# Products and commutators of spin tensor operators

**Lecturer:** Fix one spin multiplet $|Jm\rangle$, with $J$ an integer or half-integer. For ranks $k=0,1,\dots,2J$ and components $q=-k,\dots,k$ define the tensor operators by

$$\langle Jm|T_{kq}|Jm'\rangle=(-1)^{J-m}\sqrt{2k+1}\begin{pmatrix}J&k&J\\-m&q&m'\end{pmatrix}.$$

Phases follow Condon and Shortley, $Q=q+q'$, and $K$ runs from $|k-k'|$ to the smaller of $k+k'$ and $2J$. The claim is

$$T_{kq}T_{k'q'}=\sum_K(-1)^{2J+K}\sqrt{(2k+1)(2k'+1)}\begin{Bmatrix}k&k'&K\\J&J&J\end{Bmatrix}\langle kq\,k'q'|KQ\rangle\,T_{KQ}.\qquad(1)$$

**Student:** Before I accept that the right side can hold every product, show me that these operators form a basis.

**Lecturer:** The orthogonality of the $3j$ symbols, summed over $m$ and $m'$, gives

$$\mathrm{Tr}\,(T_{kq}^\dagger T_{k'q'})=\delta_{kk'}\delta_{qq'}.$$

There are $\sum_{k=0}^{2J}(2k+1)=(2J+1)^2$ of them, which is the dimension of the space of matrices on the multiplet. An orthonormal set of that size is a basis.

**Student:** And the adjoint?

**Lecturer:** Reverse all the lower entries of the $3j$ symbol and then exchange its outer columns. Each step gives a factor $(-1)^{2J+k}$, so the two factors cancel. What remains is

$$T_{kq}^\dagger=(-1)^qT_{k,-q}.$$

## First derivation: a trace of three operators

**Lecturer:** Since the basis is orthonormal, the coefficient of $T_{KQ}$ in the product is

$$C_K=\mathrm{Tr}\,(T_{KQ}^\dagger T_{kq}T_{k'q'})=(-1)^Q\,\mathrm{Tr}\,(T_{K,-Q}T_{kq}T_{k'q'}).$$

Insert the matrix elements. With $P=\sqrt{(2K+1)(2k+1)(2k'+1)}$ the last trace is

$$P\sum_{m_1m_2m_3}(-1)^{3J-m_1-m_2-m_3}\begin{pmatrix}J&K&J\\-m_1&-Q&m_2\end{pmatrix}\begin{pmatrix}J&k&J\\-m_2&q&m_3\end{pmatrix}\begin{pmatrix}J&k'&J\\-m_3&q'&m_1\end{pmatrix}.$$

**Student:** That is a triple sum. Where does it collapse?

**Lecturer:** In the contraction theorem for $3j$ symbols, which turns three of them, joined in a triangle, into one $3j$ times one $6j$. For our labels it reads

$$\sum_{m_1m_2m_3}(-1)^{3J+m_1+m_2+m_3}\begin{pmatrix}K&J&J\\-Q&m_2&-m_1\end{pmatrix}\begin{pmatrix}J&k'&J\\-m_3&q'&m_1\end{pmatrix}\begin{pmatrix}J&J&k\\m_3&-m_2&q\end{pmatrix}$$

$$=\begin{pmatrix}K&k'&k\\-Q&q'&q\end{pmatrix}\begin{Bmatrix}K&k'&k\\J&J&J\end{Bmatrix}.$$

The first and third symbols here are cyclic rearrangements of those in the trace, and a cyclic rearrangement leaves a $3j$ unchanged.

**Student:** Your trace has $-m_1-m_2-m_3$ in the exponent and the theorem has plus signs. You can't drop that when the $m$ are half-integers.

**Lecturer:** Correct, and that is the source of the $2J$ in the phase. The ratio of the two signs is $(-1)^{2(m_1+m_2+m_3)}$. Each $2m_i$ has the parity of $2J$, so the ratio is $(-1)^{6J}=(-1)^{2J}$. Therefore

$$\mathrm{Tr}\,(T_{K,-Q}T_{kq}T_{k'q'})=(-1)^{2J}P\begin{pmatrix}K&k'&k\\-Q&q'&q\end{pmatrix}\begin{Bmatrix}k&k'&K\\J&J&J\end{Bmatrix}.\qquad(2)$$

The columns of the $6j$ were permuted, which leaves it unchanged. For the $3j$, exchange the outer columns and pass to a Clebsch–Gordan coefficient:

$$\begin{pmatrix}K&k'&k\\-Q&q'&q\end{pmatrix}=(-1)^{k+k'+K}\,\frac{(-1)^{k-k'+Q}}{\sqrt{2K+1}}\,\langle kq\,k'q'|KQ\rangle.$$

Now collect the signs of $C_K$, including the $(-1)^Q$ from the adjoint:

$$(-1)^Q(-1)^{2J}(-1)^{k+k'+K}(-1)^{k-k'+Q}=(-1)^{2J+K}.$$

The factor $\sqrt{2K+1}$ cancels against the one in $P$, and (1) follows.

**Student:** I want a case I can do by hand, with the sign exposed.

**Lecturer:** Take $J=1/2$ and $k=k'=1$, $q=q'=0$. Then $T_{10}=\sqrt2\,J_z$, so $T_{10}^2$ is half the identity, which is $T_{00}/\sqrt2$. In (1) the $K=0$ term has phase $-1$, weight $3$, $6j$ symbol $1/\sqrt6$ and Clebsch–Gordan coefficient $-1/\sqrt3$. Their product is $+1/\sqrt2$.

**Student:** That tests a half-integer. What about an integer spin?

**Lecturer:** For $J=1$, $T_{10}=J_z/\sqrt2$ and $T_{20}=(3J_z^2-2)/\sqrt6$. The trace of $T_{20}T_{10}^2$ is $1/\sqrt6$. Formula (1) gives $3\cdot\frac16\cdot\sqrt{2/3}$ with a positive phase, which is the same number.

## Second derivation: recoupling on a ket

**Student:** Suppose I don't want any traces. Can I get the product by letting it act on a state?

**Lecturer:** Yes. First rewrite the definition with a Clebsch–Gordan coefficient:

$$T_{kq}|Jm\rangle=\sqrt{\frac{2k+1}{2J+1}}\sum_M\langle Jm\,kq|JM\rangle\,|JM\rangle.\qquad(3)$$

The conversion brings a phase $(-1)^{J-k+M}$, and exchanging the outer columns of the $3j$ brings $(-1)^{2J+k}$. Together they make $(-1)^{3J+M}$, which equals $(-1)^{J-M}$ because $2J+2M$ is even. That is the phase in the definition. Apply (3) twice:

$$T_{kq}T_{k'q'}|Jm\rangle=\frac{\sqrt{(2k+1)(2k'+1)}}{2J+1}\sum_{n,M}\langle Jm\,k'q'|Jn\rangle\langle Jn\,kq|JM\rangle\,|JM\rangle.$$

**Student:** So the operator on the right acts first, and $J$ couples to $k'$ before it couples to $k$.

**Lecturer:** Exactly that order. The product of coefficients is a component of a state of three angular momenta, coupled as $((J,k')J,k)J$. Racah's recoupling theorem expands it in the states coupled as $(J,(k',k)K)J$:

$$\sum_n\langle Jm\,k'q'|Jn\rangle\langle Jn\,kq|JM\rangle$$

$$=\sum_K(-1)^{2J+k+k'}\sqrt{(2J+1)(2K+1)}\begin{Bmatrix}J&k'&J\\k&J&K\end{Bmatrix}\langle k'q'\,kq|KQ\rangle\langle Jm\,KQ|JM\rangle.\qquad(4)$$

**Student:** The $6j$ isn't the one in (1), and the coupling order inside the bracket is reversed.

**Lecturer:** Both are repaired by symmetries. Exchanging the upper and lower entries in the first and third columns turns the $6j$ into the one in (1), with no sign. Reversing the coupling order gives

$$\langle k'q'\,kq|KQ\rangle=(-1)^{k+k'-K}\langle kq\,k'q'|KQ\rangle.\qquad(5)$$

The total phase is $(-1)^{2J+2k+2k'-K}=(-1)^{2J+K}$, since all ranks are integers. The square roots combine as

$$\frac{\sqrt{(2J+1)(2K+1)}}{2J+1}=\sqrt{\frac{2K+1}{2J+1}},$$

which is the factor that (3) requires to rebuild $T_{KQ}|Jm\rangle$. The two sides of (1) therefore agree on every $|Jm\rangle$, so they agree as operators.

## Commutator, anticommutator and closure

**Student:** Now subtract the reversed product. Why should half of the ranks disappear?

**Lecturer:** Exchange $(k,q)$ with $(k',q')$ in (1). The square root and the $6j$ don't change, and (5) supplies the sign $(-1)^{k+k'+K}$. Call the coefficient in (1) $C_K$. Then

$$[T_{kq},T_{k'q'}]=\sum_K\left(1-(-1)^{k+k'+K}\right)C_K\,T_{KQ},$$

$$\{T_{kq},T_{k'q'}\}=\sum_K\left(1+(-1)^{k+k'+K}\right)C_K\,T_{KQ}.$$

The commutator keeps terms with $k+k'+K$ odd, the anticommutator those with it even, and each surviving term carries $2C_K$.

**Student:** That leans on the $6j$ formula. If I distrust it, is the parity rule in doubt?

**Lecturer:** No, because a reversal map gives the rule without any $6j$. Let $U|Jm\rangle=(-1)^{J-m}|J,-m\rangle$ and define $\theta(A)=UA^{\mathsf T}U^{-1}$, with the transpose taken in the basis $|Jm\rangle$. The transpose reverses products, so $\theta(AB)=\theta(B)\theta(A)$. It exchanges $J_+$ and $J_-$, and $U$ exchanges them back with a minus sign. Also $UJ_zU^{-1}=-J_z$. So $\theta$ changes the sign of $J_+$, $J_-$ and $J_z$.

**Student:** What does it do to $T_{kq}$?

**Lecturer:** The top component $T_{kk}$ raises $m$ by $k$ and commutes with $J_+$. These two properties fix it up to a factor, so it is proportional to $J_+^k$ and acquires $(-1)^k$. Lower components come from repeated commutators with $J_-$, and

$$\theta([J_-,A])=[\theta(A),-J_-]=[J_-,\theta(A)].$$

Hence $\theta(T_{kq})=(-1)^kT_{kq}$ for every $q$. Apply this to the commutator:

$$\theta([T_{kq},T_{k'q'}])=-(-1)^{k+k'}[T_{kq},T_{k'q'}].$$

A component of rank $K$ can survive if $(-1)^K=-(-1)^{k+k'}$, which is the odd rule. The anticommutator has the opposite sign and gives the even rule.

**Student:** You promised closure. The identity is $T_{00}$ times a number. Could a commutator produce it?

**Lecturer:** Rank $K=0$ requires $k=k'$, and then $k+k'+K$ is even, so the commutator has no such term. The operators with $k\ge1$ therefore close under commutation. Their complex span is the set of all traceless matrices, $\mathfrak{sl}(2J+1,\mathbb C)$.

**Student:** That isn't $\mathfrak{su}(2J+1)$ yet.

**Lecturer:** Restrict to anti-Hermitian combinations: $iT_{k0}$, $T_{kq}-T_{kq}^\dagger$ and $i(T_{kq}+T_{kq}^\dagger)$ with $q>0$ and $k\ge1$. Their real span is the set of traceless anti-Hermitian matrices, and the commutator of two such matrices is again one. This real algebra is $\mathfrak{su}(2J+1)$, with $(2J+1)^2-1$ generators. For $J=5/2$ there are 35.

## Five-quantum coherence of a spin 5/2

**Student:** Give me a consequence I could use in a multiple-quantum experiment.

**Lecturer:** Take a model aluminium nuclear spin $J=5/2$ in a crystalline alumina gate layer. Assume a quadrupole splitting $\nu_Q$ of 200 kHz between neighbouring lines, and set $\omega_Q=2\pi\nu_Q$. The premises are an axial first-order coupling, a rotating frame on resonance, and no relaxation:

$$H_Q=\frac{\hbar\omega_Q}{6}(3J_z^2-\mathbf J^2)=\hbar\omega_Q\,\eta\,T_{20},\qquad \eta=\frac16\sqrt{\mathrm{Tr}\,(3J_z^2-\mathbf J^2)^2}.$$

Here $\eta$ is 3.06. Suppose a pulse has created single-quantum coherence $T_{11}$. In $[T_{20},T_{k1}]$ the triangle rule allows $K$ from $|k-2|$ to $k+2$, and the odd rule leaves $K=k\pm1$. So each commutator moves the rank by one step:

$$\left[\frac{H_Q}{\hbar\omega_Q},T_{k1}\right]=d_kT_{k+1,1}+d_{k-1}T_{k-1,1},\qquad d_0=d_5=0,$$

$$d_k=2\eta\,(-1)^{2J+k+1}\sqrt{5(2k+1)}\begin{Bmatrix}2&k&k+1\\J&J&J\end{Bmatrix}\langle20\,k1|k{+}1,1\rangle.$$

**Student:** Why may you use the same $d$ for going up and for coming down?

**Lecturer:** The commutator with a Hermitian operator is Hermitian in the trace inner product, and the coefficients are real. The upward ones are

| Step | Coefficient |
|---|---|
| rank 1 to 2 | 1.26 |
| rank 2 to 3 | 1.24 |
| rank 3 to 4 | 1.09 |
| rank 4 to 5 | 0.816 |

**Student:** Five quanta means $q=5$. You still have $q=1$.

**Lecturer:** Take the pulses as instantaneous, so that $H_Q$ does not act during them. Each pulse is then a rotation, which mixes $q$ at fixed $k$. Since $|q|\le k$, a second pulse can produce $T_{5,\pm5}$ only from rank 5. Four commutators are needed to get there from rank 1. With $\varphi=\omega_Qt$, the coefficient of $T_{51}$ in the evolved operator therefore starts as

$$a_5=\frac{d_1d_2d_3d_4}{4!}\,\varphi^4+\dots$$

**Student:** A leading term doesn't tell me how long to wait. Can you sum the series?

**Lecturer:** Yes. Label the element $\langle m+1|\cdot|m\rangle$ by $x=m+1/2=-2,\dots,2$. The commutator with $H_Q/\hbar\omega_Q$ multiplies this element by $x$, and time evolution multiplies it by $e^{-ix\varphi}$. The elements of $T_{11}$ are $r_x=-\sqrt{w_x/W}$ with $w=(5,8,9,8,5)$ and $W=\sum w_x$, which is 35.

The four $d_k$ are nonzero, so $T_{11},\dots,T_{41}$ span the elements $r_xx^n$ with $n=0,\dots,3$. Let $u_x$ be the elements of $T_{51}$. Orthogonality requires $\sum_xu_xr_xx^n=0$ for these $n$. On five points the solution is the fourth difference,

$$u_xr_x=\beta b_x,\qquad b=(1,-4,6,-4,1).$$

Normalising $u$ gives $\beta^2W\sum_xb_x^2/w_x=1$, so $|\beta|=1/(7\sqrt6)$. Then

$$a_5=\beta\sum_xb_xe^{-ix\varphi}=\beta\left(e^{i\varphi/2}-e^{-i\varphi/2}\right)^4=\frac{2^4}{7\sqrt6}\,\sin^4\frac{\varphi}{2}.$$

**Student:** You picked the positive root for $\beta$.

**Lecturer:** The commutator chain picks it. At small $\varphi$ the closed form is $\beta\varphi^4$, so $\beta=d_1d_2d_3d_4/4!$, and all four coefficients in the table are positive. The first maximum is at $\varphi=\pi$, so $t=1/(2\nu_Q)$. In the model this is 2.50 µs, and the rank-5 amplitude there is 0.933.

The evolution time $t$ is varied over one full period $1/\nu_Q$ in the plot of $a_5$, with $\nu_Q$ held at 200 kHz. The amplitude stays close to zero at first, as the leading $\varphi^4$ requires, then climbs to its maximum at the marked time. After that it falls symmetrically and is back at zero when the period ends, so waiting longer than the marked time loses rank 5 again.

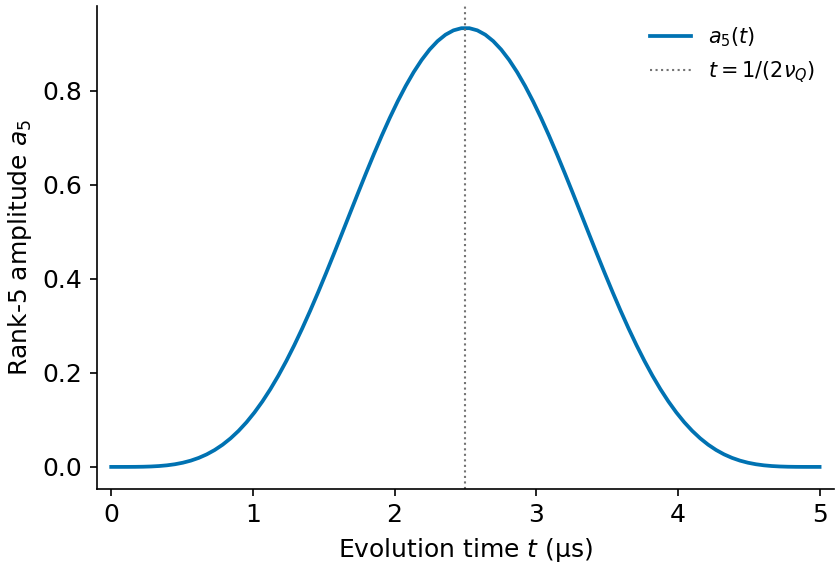

## What each route assumes

**Student:** Then tell me what I have to grant for each derivation.

**Lecturer:** Both work inside one multiplet of fixed $J$, with every intermediate state in that multiplet, and both use the stated phases. Beyond that they differ.

- **The trace route** assumes that the $T_{kq}$ are orthonormal and complete, so that a trace extracts each coefficient. It also assumes the contraction theorem for three $3j$ symbols, and the invariance of the $6j$ under column permutations.
- **The recoupling route** assumes the action (3) on kets and Racah's recoupling theorem. It also assumes that the $6j$ is unchanged when upper and lower entries are exchanged in two columns. It uses neither a trace nor the completeness of the operators.

**Student:** They still share the $6j$ symbol.

**Lecturer:** They do, as a known function that enters through two different theorems. The parity rule has the reversal map as a separate support, which uses no $6j$.

**Student:** And if I normalise my operators differently?

**Lecturer:** Put $S_{kq}=\lambda_kT_{kq}$ with nonzero $\lambda_k$. The coefficient of $S_{KQ}$ in $S_{kq}S_{k'q'}$ is then $C_K\lambda_k\lambda_{k'}/\lambda_K$. The values change, but a term that vanished still vanishes, so the parity rules hold in every such normalisation.